Dear Clara,

You asked how the reflectance of your Mo/Be mirror at 11.3 nm would respond if one property of the stack changed. Let me predict the sign and size of each effect from the reflection amplitude of a finite absorbing multilayer. The optical constants below are assumed, so the numbers belong to a model stack.

**Amplitude**

I take normal incidence, time factor $e^{-i\omega t}$, $k=2\pi/\lambda$ and permittivity $\varepsilon=(n+i\beta)^2$. The period is $\Lambda$, $G=2\pi/\Lambda$, Mo fills a fraction $\Gamma$, and $z=0$ is the centre of a Mo layer. Write the field as $E=A(z)e^{iGz/2}+B(z)e^{-iGz/2}$. Dropping $A''$, $B''$ and the non-resonant harmonics from $E''+k^2\varepsilon E=0$ gives

$$A'=isA+i\kappa B,\qquad B'=-isB-i\kappa A,$$

$$s=\frac{k^2\bar\varepsilon-G^2/4}{G},\qquad \kappa=\frac{k^2}{G}(\varepsilon_{\rm Mo}-\varepsilon_{\rm Be})\frac{\sin\pi\Gamma}{\pi},$$

with $\bar\varepsilon=\Gamma\varepsilon_{\rm Mo}+(1-\Gamma)\varepsilon_{\rm Be}$. The coefficient matrix squares to $g^2=\kappa^2-s^2$ times the identity. I neglect extra reflection at the outer boundaries, so $B(L)=0$ and $r=B(0)/A(0)$ is

$$r=\frac{i\kappa\sinh gL}{g\cosh gL-is\sinh gL}.$$

Choose the root with $\mathrm{Re}\,g>0$ and set $q=e^{-2gL}$. Then

$$r=r_\infty\frac{1-q}{1-r_\infty^2q},\qquad r_\infty=\frac{i\kappa}{g-is}.$$

Hence $|r-r_\infty|$ falls as $e^{-2L\,\mathrm{Re}\,g}$ for large $L$. To first order in $q$, $R=|r|^2$ differs from $R_\infty=|r_\infty|^2$ by $-2R_\infty\mathrm{Re}[(1-r_\infty^2)q]$.

Differentiating $r_\infty$ gives the response to small changes:

$$\delta\ln R_\infty=2\,\mathrm{Re}\left[\frac{i}{g}\left(\delta s-s\frac{\delta\kappa}{\kappa}\right)\right].$$

**Starting point**

I assume $n$ = 0.945, $\beta$ = 0.005 for Mo; $n$ = 1.008, $\beta$ = 0.001 for Be; and $\Gamma$ = 0.4. The stack has 60 periods. Setting $\mathrm{Re}\,s=0$ fixes $\Lambda$ at 5.746 nm and leaves $s=i\sigma$ with $\sigma>0$.

The coupling $\kappa$ has real part −0.0105 nm⁻¹ and imaginary part 6.36 × 10⁻⁴ nm⁻¹. The reflectance is 76.47 %. A layer-by-layer solution of the wave equation, with outer media of index $\sqrt{\bar\varepsilon}$, gives 76.43 %.

**What should happen?**

1. *Stop at 40 periods.* More light leaves through the rear before it can be returned, so $R$ should fall. The size is the difference of the two $q$ terms.

2. *Raise $\beta$ of Be to 0.0015.* This adds $\delta s=2ik^2(1-\Gamma)n_{\rm Be}\,\delta\beta/G$. A positive imaginary $\delta s$ contributes $-2|\delta s|\,\mathrm{Re}(1/g)$ to $\delta\ln R_\infty$, so $R$ should fall. The accompanying $\delta\kappa=-2ik^2n_{\rm Be}\,\delta\beta\sin(\pi\Gamma)/(\pi G)$ has a smaller effect here.

3. *Change the period by 0.01 nm at fixed $\Gamma$.* A longer period makes $\delta s=\pi\,\delta\Lambda/\Lambda^2$ positive. The accompanying relative changes of $\kappa$ and $\sigma$ are equal and cancel to first order. The phase of $r_\infty$, which starts close to $-\pi/2$, increases. The intensity at the Mo centres, $|1+r_\infty|^2|A|^2$, therefore rises relative to $|A|^2$. Mo is the stronger absorber in this model, so $R$ should fall; a shorter period should raise it. The formula agrees: $\mathrm{Re}\,\kappa\,\mathrm{Im}\,\kappa<0$ makes $\mathrm{Im}\,g<0$, and $\delta\ln R_\infty=2\,\delta s\,\mathrm{Im}\,g/|g|^2$.

4. *Reduce $\kappa$ by a fraction 0.05 at fixed $\bar\varepsilon$*, as a model of graded interfaces. Light penetrates deeper and crosses more absorber, so $R$ should fall. The relative loss is $2\,\mathrm{Re}(\sigma/g)$ times the fractional loss of $\kappa$, a factor of 0.265.

**Calculation**

The estimates use the first-order expressions. The last column inserts the changed parameters into the full finite-stack amplitude. Both columns give changes of $R$ in percentage points.

| Change | Estimate | Full amplitude |
|---|---:|---:|
| 40 periods | -1.80 | -1.78 |
| More absorption in Be | -2.48 | -2.43 |
| Longer period | -0.81 | -0.87 |
| Shorter period | 0.81 | 0.72 |
| Weaker coupling | -1.01 | -1.13 |

All five signs agree with the reasoning. The two period changes are unequal because $d^2\ln r_\infty/ds^2=is/g^3=-\sigma/g^3$ has a negative real part here. This curvature deepens the fall and reduces the rise.

The reflectance $R$ is plotted against the change of period $\delta\Lambda$ for 60 periods at 11.3 nm, with $\Gamma$ = 0.4 and the optical constants of the starting point held fixed. The first-order estimate is a straight line, whereas the full amplitude bends below it on both sides as the change grows. Shortening the period therefore raises $R$ only up to a maximum, beyond which $R$ falls again.

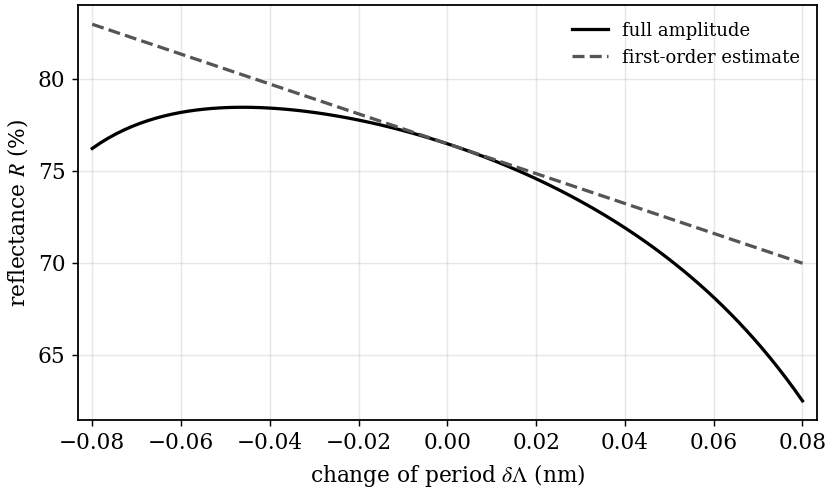

For weaker coupling, a semi-infinite stack would change by -1.06 percentage points. The finite stack loses more because the smaller $\kappa$ also lowers $\mathrm{Re}\,g$, leaving the reflectance further from its semi-infinite value.

Jonas